Spin–orbit crossing from ³E to ¹A₁ in NV⁻: limits and scaling

Symmetry. The spin–orbit operator H is totally symmetric, and the triplet spin functions T_b (b = x, y, z) transform as rotations R_b. Hence ⟨S|H|T_b⟩ vanishes unless the singlet representation Γ_S is contained in Γ_T ⊗ Γ(R_b), with Γ_T the triplet's orbital representation. In C₃ᵥ, with z along the axis, E ⊗ Γ(R_z) = E and E ⊗ Γ(R_x, R_y) = A₁ + A₂ + E. So one of the six ³E sublevels, A₁, couples to ¹A₁.

One centre. I keep single-atom terms ζl·s (angular momenta in units of ħ) and real s, p orbitals without overlap. Since ⟨p_c|l_b|p_d⟩ = −iε_bcd, orbitals with p coefficient vectors u_j, v_j on atom j give

⟨u|ζl|v⟩ = −iζ Σ_j u_j × v_j.

Configurations differing in one orbital couple through this element. It survives for perpendicular p functions on a shared atom (nπ* with ππ*) and vanishes for identical or parallel ones (ππ* with ππ*). This is El-Sayed's rule.

Tilt. My NV⁻ model has two holes on three carbons at azimuths φ_j = 0, ±2π/3. Orbitals a, e_x, e_y have amplitudes 1/√3, √(2/3) cos φ_j, √(2/3) sin φ_j on hybrids of p weight w. The p axes lie in each atom's mirror plane, with polar angles larger by δ for e than for a (0 ≤ δ ≤ π/2). Summing leaves

⟨a|ζl_x|e_y⟩ = −⟨a|ζl_y|e_x⟩ = iλ, λ = ζw sin δ/√2.

I define T_b by applying (s₁ − s₂)_b to the spin singlet. The spin-changing part of H, ½ζ(l₁ − l₂)·(s₁ − s₂), turns ¹A₁ = (e_x e_x + e_y e_y)/√2 into (λ/2)(Φ_y T_x − Φ_x T_y) up to a phase, where Φ_b = (a e_b − e_b a)/√2. Its norm is the coupling

V = ½ζw sin δ.

Near the forbidden limit, V ≈ ½ζwδ(1 − δ²/6). Near perpendicular axes, V ≈ ½ζw[1 − (π/2 − δ)²/2]. V² reaches half its maximum at δ = π/4.

Dimensions. I add one harmonic mode of frequency ω and Huang–Rhys factor g, with the singlet minimum N quanta below the triplet's. The vertical gap at the triplet minimum is Δ = (N − g)ħω. Mixing then depends on η = V/Δ, and the crossing rate divided by ω on V/ħω, g and N.

Borrowed dipole. For couplings small against the gaps, first-order perturbation theory gives the dipole between T and a singlet S₀:

μ = Σ_k μ_0k⟨S_k|H|T⟩/(E_T − E_k) + Σ_m ⟨S₀|H|T_m⟩μ_mT/(E₀ − E_m).

I take S₀ = ¹E and keep the contribution of S_k = ¹A₁, whose transverse dipole to ¹E is symmetry-allowed. Diagonalising the ³E(A₁), ¹A₁ pair at clamped nuclei, for Δ > 0, gives

|μ/μ_0k| = sin(½ arctan 2η).

For small η this is η(1 − 3η²/2); for large η it is [1 − 1/(4η)]/√2. The leading asymptotes cross at Δ = V√2.

Rate. At zero temperature, I spread each singlet vibrational level uniformly over ħω. For W ≪ ω the golden rule gives

W/ω = 2π(V/ħω)²P, P = exp(−g) gᴺ/N!,

where P is the Franck–Condon factor. For small g, P ≈ gᴺ(1 − g)/N!. For large g, ln P is −g, corrected by N ln g − ln N!. Since ∂ln P/∂g = N/g − 1, the maximum lies at g = N, where Δ vanishes.

At N = 0, P = exp(−g). Each added quantum multiplies P by g/(N + 1), so the rate falls once N + 1 exceeds g. For large N, Stirling's series gives

P ≈ exp(N − g)(g/N)ᴺ[1 − 1/(12N)]/√(2πN).

Numbers. I place the mode at diamond's optical phonon, 1332 cm⁻¹ (compiled value, arXiv:cond-mat/0412643), so ħω = 165 meV. I assume ζ = 4 meV, w = 0.75, δ = 0.03 rad, g = 1.5 and N = 2.

The model gives V = 0.0450 meV and Δ = 82.6 meV, far above the mixing crossover at 0.0636 meV. The borrowed fraction is |μ/μ_0k|² = 2.97 × 10⁻⁷. The A₁ sublevel crosses at W = 2.94 × 10⁷ s⁻¹, with W/ω = 1.2 × 10⁻⁷, satisfying my premise. El-Sayed suppression holds this rate at sin²δ = 9.0 × 10⁻⁴ of its value for perpendicular axes.

The crossing rate W is plotted against g for N = 0, 1, 2 and 4, at fixed V = 0.0450 meV and ħω = 165 meV. For N = 0 it decays as exp(−g); the other curves rise as gᴺ and peak at g = N, with lower maxima for larger N. The assumed g = 1.5 lies on the rising side of the N = 2 curve, close to its maximum, so the rate there depends only weakly on g.

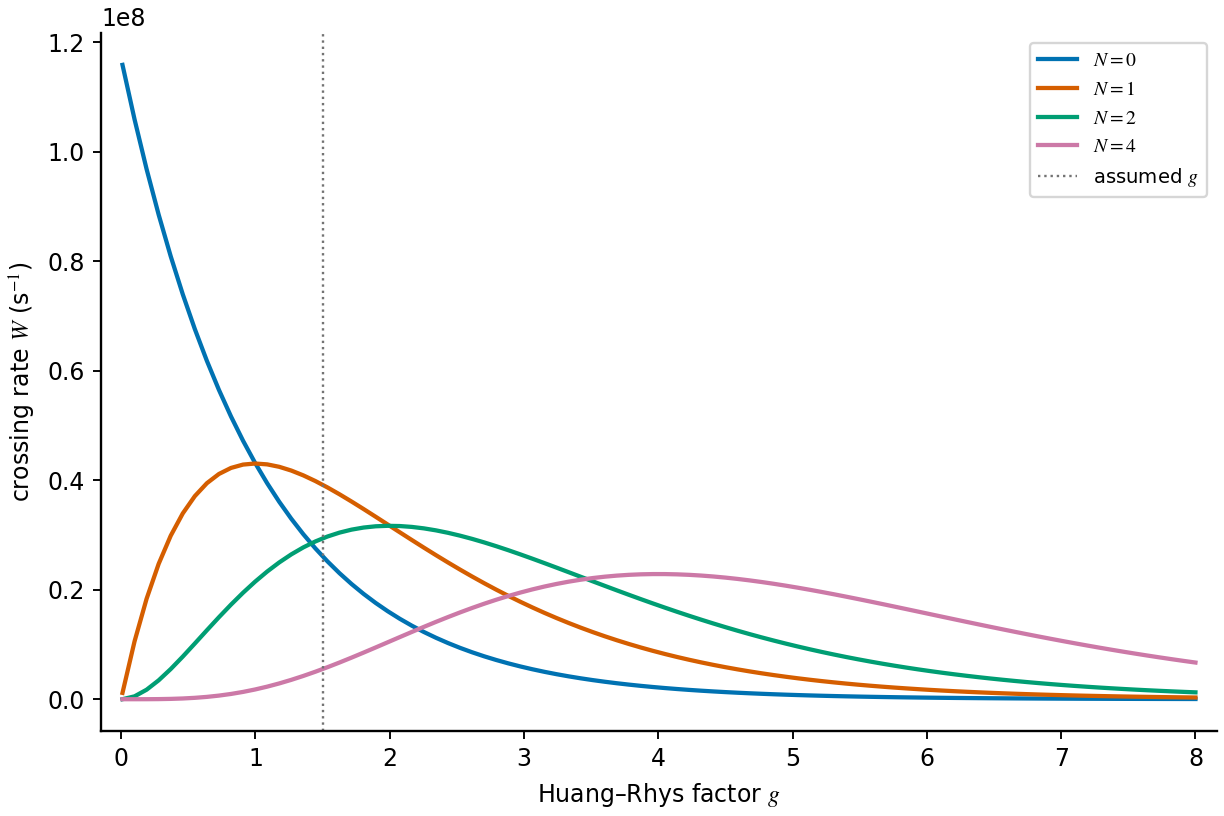

